## Optimum number of finger pairs of a surface-wave transducer

**Question.** A uniform interdigital transducer lies on a model piezoelectric substrate with an assumed coupling coefficient $K^2=$ 0.053. Its number of finger pairs $N$ is chosen for the broadest band. How do the best $N$ and the band respond if

1. the coupling is reduced to an assumed $K^2=$ 0.01,
2. the centre frequency is doubled,
3. a contact pad adds a fixed capacitance in parallel,
4. the aperture is doubled while that pad stays,
5. the conductance of a matched source is counted in the electrical $Q$?

Each change starts from the original transducer, except the fourth, which starts from the third.

### Model and conventions

The finger pairs repeat at one acoustic wavelength at the centre frequency $f_0$. Each pair has capacitance $C_s$, so the transducer has $NC_s$. The fingers neither reflect nor attenuate the wave, the wave speed is independent of frequency, and all other losses are left out. The crossed-field model gives one pair the radiation conductance $(4/\pi)\,K^2\omega_0C_s$ at $f_0$, with $\omega_0=2\pi f_0$; $K^2$ is the coefficient that enters this expression.

**Acoustic limit.** At $f=f_0(1+\delta)$ the waves from neighbouring pairs differ in phase by $2\pi\delta$, up to a full turn. At fixed voltage the radiated power, and with it the conductance, contains the factor

$$
\left|\sum_{n=0}^{N-1}e^{2\pi i n\delta}\right|^2=\frac{\sin^2(N\pi\delta)}{\sin^2(\pi\delta)} .
$$

For $\delta\to0$ this factor is $N^2$, hence

$$
G_a(f_0)=\frac{4}{\pi}\,K^2\omega_0C_sN^2 .
$$

For $N\ge2$ the zeros of the factor nearest to $f_0$ lie at $\delta=\pm1/N$. The acoustic bandwidth is defined here as half the distance between these zeros, $f_0/N$, so that $Q_a=N$.

**Electrical limit.** A lossless parallel inductor cancels the capacitive susceptance at $f_0$. With the conductance held at $G_a(f_0)$ and the acoustic susceptance left out, the admittance at $x=f/f_0$ is

$$
Y=G_a\left[1+iQ_e\left(x-\frac1x\right)\right],\qquad
Q_e=\frac{\omega_0NC_s}{G_a(f_0)}=\frac{\pi}{4}\,\frac{1}{K^2N}.
$$

At constant current amplitude, the power delivered to $G_a$ is halved where $|Y|^2=2G_a^2$. The two positive solutions differ by $1/Q_e$, which is the fractional electrical bandwidth. By convention $Q_e$ belongs to the transducer alone; the fifth change adds the source.

**Criterion.** The fractional band is taken as the smaller of the two limits,

$$
b(N)=\min\left(\frac{4}{\pi}\,K^2N,\ \frac1N\right).
$$

The first limit rises with $N$ and the second falls. Their minimum is therefore largest where they cross:

$$
N_*=\sqrt{\frac{\pi}{4}\,\frac{1}{K^2}},\qquad b_*=\frac1{N_*}=\sqrt{\frac{4}{\pi}\,K^2} .
$$

For the original transducer $N_*=$ 3.85. Since $b$ rises below $N_*$ and falls above it, the best whole number is one of the two neighbours of $N_*$. Comparing them selects 4 pairs, with $b=$ 0.250.

### Prediction by reasoning

**Weaker coupling.** At a given $N$ the transducer radiates less power per volt but stores the same electrical energy. $Q_e$ rises, and more pairs are needed to bring it down to $Q_a$. The best $N$ rises and the band narrows. Because $N_*\propto (K^2)^{-1/2}$, a small relative change of $K^2$ produces minus half that relative change in $N_*$.

**Higher frequency.** At fixed $C_s$, the capacitive susceptance and the radiation conductance at the centre frequency both grow in proportion to $f_0$. Their ratio stays fixed, as does $Q_a$. The best $N$ and the fractional band do not change; the band in hertz doubles.

**Pad capacitance.** The pad stores electrical energy without radiating. It raises $Q_e$, so the best $N$ rises and the band narrows.

**Wider aperture with the pad.** A doubled aperture is modelled by a doubled $C_s$. The pad then forms a smaller part of the total capacitance, and the best $N$ moves back towards its value without the pad. With no pad, $C_s$ cancels and the aperture has no effect on $N_*$.

**Matched source.** A source conductance equal to $G_a(f_0)$ doubles the total conductance and halves the electrical $Q$. Fewer pairs then suffice, and the band widens.

### Prediction by calculation

**Changes 1 and 2.** The coupling enters through the square root alone, so the first change multiplies $N_*$ by $\sqrt{K^2_{\text{old}}/K^2_{\text{new}}}=$ 2.30 and divides $b_*$ by the same factor. For the second change, take an assumed $f_0=$ 100 MHz. With 4 pairs the band is 25 MHz before the doubling and 50 MHz after it.

**Changes 3 and 4.** Let the pad capacitance be $C_p$ and set $p=C_p/C_s$. With the inductor retuned to the total capacitance,

$$
Q_e=\frac{\omega_0(NC_s+C_p)}{(4/\pi)\,K^2\omega_0C_sN^2}
=\frac{\pi}{4}\,\frac{N+p}{K^2N^2}.
$$

The electrical limit $1/Q_e$ is proportional to $N^2/(N+p)$, whose derivative $N(N+2p)/(N+p)^2$ is positive. The optimum is again the single crossing $Q_e=N$. Writing $N_0$ for the optimum without the pad, this condition becomes

$$
N^3=N_0^2(N+p).
$$

To first order in $p$ the solution is $N=N_0+p/2$. This is also an upper bound: at $N=N_0+p/2$ the left side exceeds the right by $3N_0p^2/4+(p/2)^3>0$, whereas at $N=N_0$ it is smaller by $N_0^2p$. The root therefore lies between these two values.

With assumed capacitances $C_s=$ 0.5 pF and $C_p=$ 1.5 pF, $p=$ 3. The bound is 5.35 and the root is 4.89. Doubling $C_s$ halves $p$ and lowers the root to 4.45.

**Change 5.** The electrical $Q$ becomes $\frac12\,(\pi/4)/(K^2N)$. Equating it to $N$ gives

$$
N_*=\frac{1}{\sqrt2}\sqrt{\frac{\pi}{4}\,\frac{1}{K^2}},
$$

so the best $N$ falls by the factor $\sqrt2$ and the band widens by the same factor.

The plot below shows the smaller of the two limits against $N$, treated as continuous, with $K^2=$ 0.01 for the weaker coupling and $K^2=$ 0.053 otherwise; the pad has $p=$ 3, or 1.50 with the doubled aperture. Each curve peaks at its $N_*$, where the rising electrical limit meets the acoustic limit $1/N$ common to all. The changes therefore move the peak along this one falling curve, and a larger $N_*$ always comes with a narrower band.

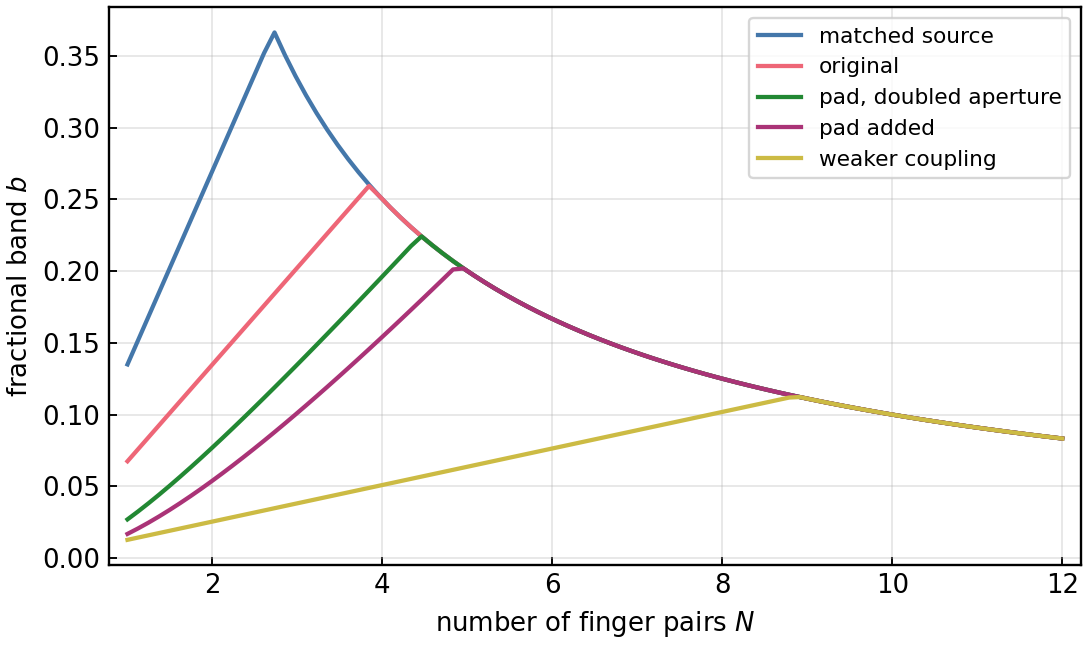

The table collects the results. The last two columns follow from comparing the whole numbers on either side of each $N_*$.

| Transducer | $N_*$ | $b_*$ | Best whole $N$ | $b$ at that $N$ |
|---|---:|---:|---:|---:|
| Original | 3.85 | 0.260 | 4 | 0.250 |
| 1. Weaker coupling | 8.86 | 0.113 | 9 | 0.111 |
| 2. Doubled frequency | 3.85 | 0.260 | 4 | 0.250 |
| 3. Pad added | 4.89 | 0.205 | 5 | 0.200 |
| 4. Pad, doubled aperture | 4.45 | 0.225 | 5 | 0.200 |
| 5. Matched source counted | 2.72 | 0.367 | 3 | 0.333 |

**Answer.** Weaker coupling and added pad capacitance call for more pairs and narrow the band. Counting the matched source calls for fewer pairs and widens it. Doubling the frequency leaves the best number unchanged. Doubling the aperture in the presence of the pad lowers the continuous optimum, but the best whole number stays at 5, because both optima lie in the same interval between whole numbers and the upper one gives the broader band in each case.